# Two layers in a slit: the n-layer BET isotherm from one site

**Result to be shown.** With $x=p/p_0$ and at most $n$ layers on a wall,

$$
\frac{v}{v_m}=\frac{cx}{1-x}\;\frac{1-(n+1)x^n+n x^{n+1}}{1+(c-1)x-c\,x^{n+1}} .
$$

Here $v$ is the adsorbed amount and $v_m$ is the amount at one molecule per site. I write $\theta_n=v/v_m$. The smallest case that has both a first layer and a layer on top of it is $n=2$, and one site with three states solves it.

## The model and its conventions

I take a model precursor vapour in a slit between two parallel oxide walls, at 300 K. The molecules adsorb without reacting. The slit width, 1.8 nm, and the layer thickness, 0.4 nm, are assumed. The two walls share the width equally, so each wall has room for $n=\lfloor w/(2d)\rfloor=2$ layers.

My premises are these:

1. Each wall consists of equivalent, independent sites. A site carries a vertical stack of $m=0,1,2$ molecules.
2. Neither neighbouring stacks nor stacks on opposite walls interact.
3. A molecule in the first layer contributes a factor $q_1=j\,e^{\varepsilon_1/k_BT}$ to the partition function, and one in the second layer contributes $q_2=j\,e^{\varepsilon_2/k_BT}$. The binding energies $\varepsilon$ are positive for attraction, and $j$ is the same in both layers.
4. The vapour is ideal, so $\lambda=e^{\mu/k_BT}$ is proportional to $p$ at fixed temperature.
5. The bulk liquid coexists with the vapour at $p_0$, and there $\lambda_0q_2=1$. The second layer is thus liquid-like in its free energy per molecule.

Premises 4 and 5 give $\lambda q_2=p/p_0=x$. With

$$
c=\frac{q_1}{q_2}=e^{(\varepsilon_1-\varepsilon_2)/k_BT}
$$

I also have $\lambda q_1=cx$. For an assumed energy difference $\varepsilon_1-\varepsilon_2=$ 0.1 eV this is $c=$ 47.9.

## Three states, solved in closed form

The statistical weights of the three states are

| Molecules on the site, $m$ | Weight |
|---|---|
| 0 | $1$ |
| 1 | $\lambda q_1=cx$ |
| 2 | $\lambda^2q_1q_2=cx^2$ |

The factor $c$ enters once per occupied site, because one molecule of the stack touches the wall. The sum of the weights is

$$
\Xi=1+cx+cx^2 ,
$$

and the probabilities are $P_0=1/\Xi$, $P_1=cx/\Xi$ and $P_2=cx^2/\Xi$. The mean number of molecules per site is the isotherm:

$$
\theta_2=P_1+2P_2=\frac{cx+2cx^2}{1+cx+cx^2}.
$$

For $M$ independent sites the partition function is $\Xi^M$. The mean total number is then $M\theta_2$, and division by $M$ returns the same isotherm. One site therefore suffices.

With the value of $c$ above I get:

| $x$ | $P_0$ | $P_1$ | $P_2$ | $\theta_2$ |
|---|---|---|---|---|
| 0.05 | 0.285 | 0.681 | 0.0341 | 0.749 |
| 0.2 | 0.0801 | 0.767 | 0.153 | 1.07 |
| 0.5 | 0.0271 | 0.649 | 0.324 | 1.30 |
| 0.8 | 0.0143 | 0.548 | 0.438 | 1.42 |
| 1 | 0.0103 | 0.495 | 0.495 | 1.48 |

## The same weights from rates

I can reach the three weights without a partition function. Let molecules land at rate $r$ on a site with $m=0$ or $m=1$, and let none land on a full site. Let the top molecule leave at rate $k_1$ from the first layer and $k_2$ from the second. In the steady state the balance of $P_0$ and that of $P_2$ read

$$
rP_0=k_1P_1,\qquad rP_1=k_2P_2 .
$$

With $x=r/k_2$ and $c=k_2/k_1$ these give $P_1=cx\,P_0$ and $P_2=x\,P_1=cx^2P_0$, as before. The balance of $P_1$ follows from the other two, since the total probability is conserved.

## Comparison with the general statement

For $n=2$ the two polynomials in the general formula factorise:

$$
1-3x^2+2x^3=(1-x)^2(1+2x),
$$

$$
1+(c-1)x-cx^3=(1-x)(1+cx+cx^2).
$$

The two factors $1-x$ in the numerator cancel the one in the second line and the one in the prefactor. What remains is $cx(1+2x)/(1+cx+cx^2)$, which is $\theta_2$ of the three-state site.

For any $n$ I keep the premises and give every layer above the first the factor $q_2$. The weight of a stack of $m\ge1$ molecules is then $cx^m$, and

$$
\theta_n=\frac{c\sum_{m=1}^n m x^m}{1+c\sum_{m=1}^n x^m}.
$$

The geometric sum is

$$
S=\sum_{m=1}^n x^m=\frac{x-x^{n+1}}{1-x},
$$

and the sum in the numerator is its logarithmic derivative times $S$, that is

$$
\sum_{m=1}^n m x^m=x\frac{dS}{dx}=\frac{x\,[1-(n+1)x^n+n x^{n+1}]}{(1-x)^2}.
$$

The denominator of $\theta_n$ becomes

$$
1+cS=\frac{1+(c-1)x-cx^{n+1}}{1-x}.
$$

The ratio of the two is the general formula.

Two other caps frame the case $n=2$. For $n=1$ the sums have one term each, and the Langmuir form $\theta_1=cx/(1+cx)$ results. For $n\to\infty$ at $x<1$ both $x^n$ and $nx^n$ vanish, which leaves the uncapped BET form

$$
\theta_\infty=\frac{cx}{(1-x)(1-x+cx)} .
$$

The general formula gives, at the same $c$:

| $x$ | $n=1$ | $n=2$ | $n\to\infty$ |
|---|---|---|---|
| 0.05 | 0.705 | 0.749 | 0.753 |
| 0.2 | 0.905 | 1.07 | 1.15 |
| 0.5 | 0.960 | 1.30 | 1.96 |
| 0.8 | 0.975 | 1.42 | 4.97 |
| 1 (limit) | 0.980 | 1.48 | diverges |

The middle column repeats $\theta_2$ of the three-state table. The order within each row also follows from the weights. Raising the cap from $n$ to $n+1$ adds one state, whose height $n+1$ lies above the old mean:

$$
\theta_{n+1}-\theta_n=\frac{cx^{n+1}\,(n+1-\theta_n)}{1+c\sum_{m=1}^{n+1}x^m}>0 .
$$

How much does the cap change the isotherm as the pressure rises? The plot shows $\theta_n$ against $x$ for $n=1$, $n=2$ and $n\to\infty$, all at $c=$ 47.9. The three curves lie close together at small $x$ and then fan out: the uncapped one turns steeply upward, while the two-layer one flattens between it and the Langmuir curve.

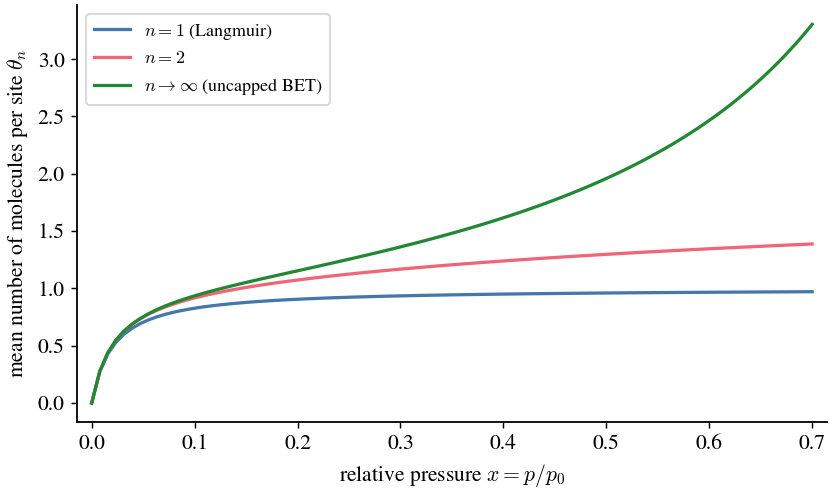

## What happens at saturation

At $x=1$ the general formula has the form $0/0$, but the sums have no singularity there. They give $\sum m=n(n+1)/2$ and $\sum1=n$, hence

$$
\theta_n(1)=\frac{c\,n(n+1)}{2(1+cn)} .
$$

The three-state site shows why this is finite and below $n$. At $x=1$ the weights are $1,c,c$. One molecule and two molecules are equally probable, so an occupied site holds $3/2$ molecules on average. The site is occupied with probability $2c/(1+2c)$, and the product is

$$
\theta_2(1)=\frac{3c}{1+2c} .
$$

The filled fraction of the two layers is $\theta_2(1)/2$, here 0.742. It stays below $3/4$ for every finite $c$. With an assumed 4 sites per nm² on each wall, the slit holds $2\sigma\theta_2(1)=$ 11.9 molecules per nm² of wall plane at saturation, where $\sigma$ is the site density and the 2 counts the walls. Two full layers on both walls would be 16 molecules per nm².

## Where the mean coverage is one monolayer

The weights depend on $x$ as $x^m$, so differentiation gives

$$
x\frac{d\theta_2}{dx}=\langle m^2\rangle-\langle m\rangle^2>0 .
$$

The isotherm rises throughout, and it takes the value 1 at most once. Since $\theta_2=P_1+2P_2$ and $P_0+P_1+P_2=1$, the condition $\theta_2=1$ is the same as $P_0=P_2$, or $cx^2=1$:

$$
x_2=\frac1{\sqrt c}.
$$

For $c>1$ this lies below saturation. Here $x_2=$ 0.145, and with an assumed $p_0=$ 200 Pa the pressure is 28.9 Pa.

A mean of one does not mean one molecule on every site. At $x_2$ the weights are $1,\sqrt c,1$, so

$$
P_1=\frac{\sqrt c}{2+\sqrt c},\qquad P_0=P_2=\frac1{2+\sqrt c} .
$$

In numbers, a fraction 0.112 of the sites is bare and an equal fraction is doubly covered. This is also the best monolayer the two-layer site can offer, because

$$
\frac{dP_1}{dx}=\frac{c(1-cx^2)}{\Xi^2}
$$

changes from positive to negative at $x_2$.

For the uncapped form, $\theta_\infty=1$ leads to $(c-1)x^2+2x-1=0$. Its positive root for $c>1$ is

$$
x_\infty=\frac1{1+\sqrt c},
$$

here 0.126. The cap therefore moves the monolayer point upward, by $1/x_\infty-1/x_2=1$ in the reciprocal.

## What a forgotten cap does to $c$

Suppose $v_m$ is known and I have one reading $\theta$ at one $x$. Solving the three-state isotherm for $c$ gives

$$
c=\frac{\theta}{x\,[\,1-\theta+(2-\theta)x\,]} .
$$

Solving the uncapped form for the same reading gives instead

$$
c'=\frac{\theta(1-x)^2}{x\,[\,1-\theta(1-x)\,]} .
$$

I generate the reading from the model itself: at $x=$ 0.2 it is $\theta_2=$ 1.07. The first formula returns $c=$ 47.9, the input value. The second returns $c'=$ 24.3. Through $k_BT\ln c'$ the apparent energy difference is 0.0825 eV, whereas the model contains 0.1 eV.

The sign of this error follows from two facts. At equal $c$ and $0<x<1$, $\theta_2$ lies below $\theta_\infty$. And $\theta_\infty$ rises with $c$, since $cx/(1-x+cx)$ does. To match a capped reading, the uncapped form must therefore lower its $c$.